# Voltage-limited resolution of a mobility analyzer: a wrong attempt and its repair

## Model and conventions

- Two parallel plates lie at $y=0$ and $y=h$. A voltage $V$ gives the uniform field $V/h$.
- Sheath gas at temperature $T$ moves along $x$ in plug flow, with the same speed $U$ at every $y$.
- Particles enter at $(0,0)$. The exit slit is at $(L,h)$. Both slits have vanishing width and leave flow and field undisturbed.
- A particle has charge $q>0$ and electrical mobility $Z$. It drifts toward $y=h$ at speed $w=ZV/h$. Inertia, space charge and image forces are left out.
- Diffusion is isotropic and obeys the Einstein relation $D=Zk_BT/q$.
- A particle lands when it first reaches $y=h$. The entrance plate is not treated as a boundary for Brownian motion.
- Transmission is proportional to the density of landing points at $x=L$.

Without diffusion, the crossing time and the landing point are

$$t_0=\frac{h}{w}=\frac{h^2}{ZV},\qquad \bar x=Ut_0=\frac{Uh^2}{ZV}.$$

Setting $\bar x=L$ gives the selected mobility,

$$Z^*=\frac{Uh^2}{LV}.\tag{1}$$

Define the ratio of thermal to electrical energy:

$$\varepsilon=\frac{k_BT}{qV}=\frac{D}{wh},\qquad\text{so that}\qquad Dt_0=\varepsilon h^2.\tag{2}$$

**From landing spread to mobility spread.** Let $\sigma_x$ be the standard deviation of the landing point. Small diffusion means $\varepsilon\ll1$ and $\sigma_x\ll L$. We work to leading order, with a Gaussian landing distribution and $\sigma_x$ evaluated at $Z^*$.

For $Z=Z^*(1+\delta)$, the center of the distribution moves by $-L\delta$ to first order. The density at the slit is then proportional to $\exp(-L^2\delta^2/2\sigma_x^2)$. The transmitted band therefore has the relative standard deviation

$$\frac{\sigma_Z}{Z^*}=\frac{\sigma_x}{L}.\tag{3}$$

## The wrong attempt

**This attempt contains a faulty line, and its result is wrong.**

**Step 1.** Motion across the gap is drift plus diffusion. The landing time $\tau$ has the first-passage density of drifting Brownian motion,

$$f(\tau)=\frac{h}{\sqrt{4\pi D\tau^3}}\exp\left[-\frac{(h-w\tau)^2}{4D\tau}\right].$$

Its mean and variance are

$$\langle\tau\rangle=t_0,\qquad \operatorname{Var}\tau=\frac{2Dh}{w^3}=2\varepsilon t_0^2.\tag{4}$$

**Step 2.** "The sheath flow is fast, so axial motion is pure convection." The landing point is taken as

$$x=U\tau.\tag{W1}$$

**Step 3.** The landing variance follows from (4):

$$\sigma_x^2=U^2\operatorname{Var}\tau=2\varepsilon\bar x^2.\tag{W2}$$

**Step 4.** Put $\bar x=L$ and use (3):

$$\left(\frac{\sigma_Z}{Z^*}\right)^2=\frac{2k_BT}{qV}\qquad\text{(wrong)}.\tag{W3}$$

By (W3), the shape of the analyzer has no effect on the resolution at a given voltage.

## The symptom

Keep the particle, $h$ and $V$ fixed, and turn the flow down to zero. The crossing time does not depend on $U$, so it stays the same. The mean landing point $\bar x$ goes to zero, and (W2) gives $\sigma_x\to0$.

The attempt thus lands all particles on one line, directly opposite the entrance. Yet each particle has been diffusing for a mean time $t_0$. Isotropic diffusion in still gas requires

$$\sigma_x^2=2Dt_0=2\varepsilon h^2\qquad(U=0).\tag{5}$$

This variance is finite at any $T>0$. Equation (W2) fails the limit, so it lacks a term that survives without flow.

## The faulty line

The fault is (W1), which drops the Brownian displacement along $x$.

The argument for it compares axial diffusion with the convective path: $\sqrt{2Dt_0}\ll L$. That inequality holds under the premises. The width, however, is a sum of fluctuations, and the dropped fluctuation has to be compared with the one that was kept. At $\bar x=L$,

$$\frac{\text{dropped variance}}{\text{kept variance}}=\frac{2Dt_0}{U^2\operatorname{Var}\tau}=\frac{w^2}{U^2}=\frac{h^2}{L^2}.$$

A faster flow does not reduce this ratio. To keep the same particle on the slit, $w$ must rise in proportion to $U$.

## The mended derivation

Step 1 and equation (3) stand. Replace (W1) by

$$x=U\tau+\xi.\tag{6}$$

Here $\xi$ is the axial Brownian displacement accumulated up to landing. The Brownian motions along $x$ and $y$ are independent, and $U$ does not depend on $y$. At given $\tau$, therefore, $\xi$ is Gaussian with mean zero and variance $2D\tau$.

The law of total variance adds the variance of the conditional mean to the mean of the conditional variance:

$$\sigma_x^2=U^2\operatorname{Var}\tau+2D\langle\tau\rangle=2\varepsilon\left(\bar x^2+h^2\right).\tag{7}$$

At $U=0$ this reduces to (5), which removes the symptom. Put $\bar x=L$ and use (3):

$$\boxed{\left(\frac{\sigma_Z}{Z^*}\right)^2=\frac{2k_BT}{qV}\left[1+\frac{h^2}{L^2}\right]}\tag{8}$$

The result holds for plug flow, a uniform field, narrow slits and $2\varepsilon(1+h^2/L^2)\ll1$.

**Particle size cancels.** The diffusion coefficient is proportional to $Z$ and the crossing time to $1/Z$, so $Dt_0$ contains no mobility. At fixed $V$, $q$, $T$ and geometry, all sizes have the same relative width. Each size is brought to the slit by setting $U$ according to (1).

**Fixed flow gives a best length.** Define the Péclet number $\mathrm{Pe}=Uh/D$. Equations (1) and (2) give $\varepsilon=L/(h\,\mathrm{Pe})$, so

$$\left(\frac{\sigma_Z}{Z^*}\right)^2=\frac{2}{\mathrm{Pe}}\left(\frac{L}{h}+\frac{h}{L}\right).\tag{9}$$

For a given particle, gap and flow speed, the variance is smallest at $L=h$, where it equals $4/\mathrm{Pe}$. The wrong attempt keeps the first term alone and predicts a gain from every shortening.

## Size of the error

Dividing (W3) by (8) and taking the root gives

$$\frac{\sigma_{Z,\mathrm{wrong}}}{\sigma_Z}=\frac{L}{\sqrt{L^2+h^2}}.\tag{10}$$

**Setting.** A singly charged silica particle of diameter 10 nm is represented by a model particle with an assumed mobility of 0.02 cm²/(V s). The numbers below belong to this model.

The gas is at 300 K. The analyzer has a gap of 6 mm, a length of 8 mm and a breadth of 100 mm. The elevated sheath flow has a speed of 2 m/s, or a volume rate of 1200 cm³/s.

Equation (1) requires a voltage of 4500 V. The crossing time is 4 ms, $D$ is 5.17 × 10⁻⁴ cm²/s, and $\varepsilon$ is 5.74 × 10⁻⁶.

Define the resolution as $Z^*$ divided by the full width at half maximum. For a Gaussian band it is $\mathcal R=Z^*/(2\sqrt{2\ln2}\,\sigma_Z)$.

| Quantity | Wrong | Mended |
|---|---|---|
| $\sigma_x$ (µm) | 27.1 | 33.9 |
| $\sigma_Z/Z^*$ (%) | 0.339 | 0.424 |
| $\mathcal R$ | 125 | 100 |

The omitted axial spread is 20.3 µm and adds in quadrature. The wrong width is 20 % too small, and the wrong resolution is 25 % too high.

Reaching the promised resolution in this geometry takes a voltage and a flow both larger by the factor $1+h^2/L^2$. That means 7031 V and 3.125 m/s.

**Changing the length.** Keep the particle, gap and flow fixed, and retune $V$ by (1). The Péclet number is 2.32 × 10⁵.

| $L$ (mm) | $V$ (V) | Wrong $\sigma_Z/Z^*$ (%) | Mended $\sigma_Z/Z^*$ (%) | Shortfall of wrong width (%) |
|---|---|---|---|---|
| 4 | 9000 | 0.240 | 0.432 | 44.5 |
| 6 | 6000 | 0.294 | 0.415 | 29.3 |
| 8 | 4500 | 0.339 | 0.424 | 20.0 |
| 24 | 1500 | 0.587 | 0.605 | 3.0 |
| 60 | 600 | 0.928 | 0.933 | 0.5 |

Halving the length from 8 mm to 4 mm doubles the voltage. The wrong formula promises a band narrower by 29 %. The mended formula gives a band wider by 2.0 %, so the slip reverses the sign of the change.

The mended width passes through a minimum of 0.415 % at $L=h$ and rises again for shorter analyzers, while the wrong width keeps falling; the two curves approach each other only for $L\gg h$. Both show $\sigma_Z/Z^*$ against $L$ for the model particle at $T$ = 300 K, $h$ = 6 mm and $U$ = 2 m/s, with $V$ retuned by (1) at each length.

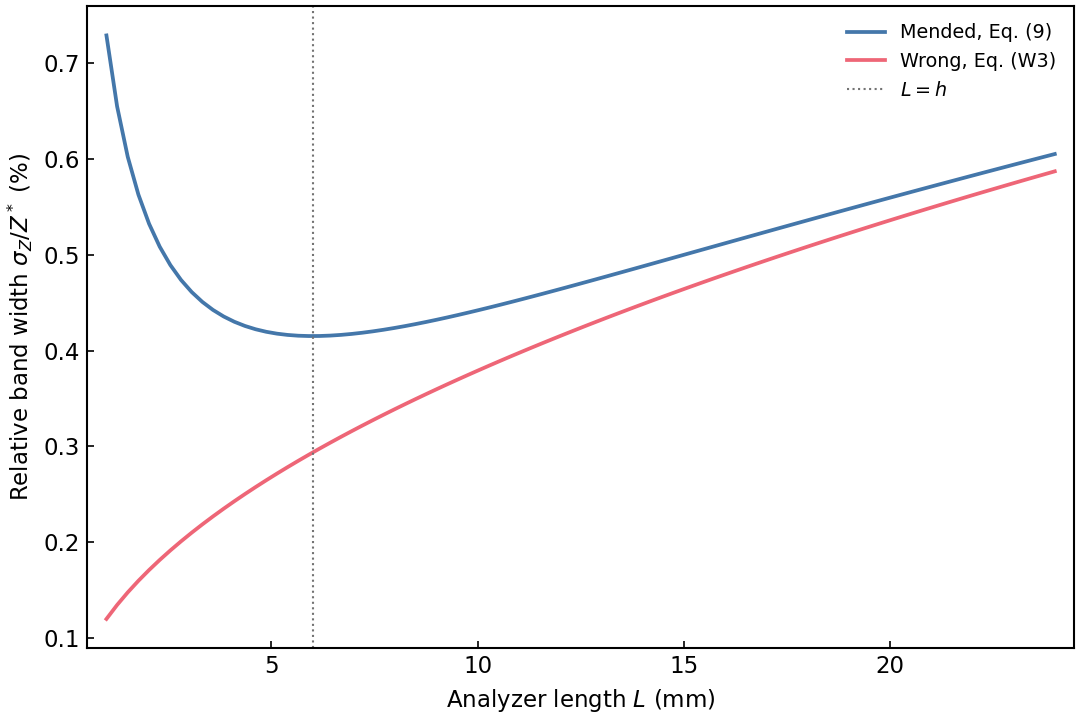

By (10), the shortfall stays below a fraction $p$ when

$$\frac{L}{h}>\frac{1-p}{\sqrt{p(2-p)}}.$$

For a tolerance of 5 %, the length must exceed 3.04 times the gap.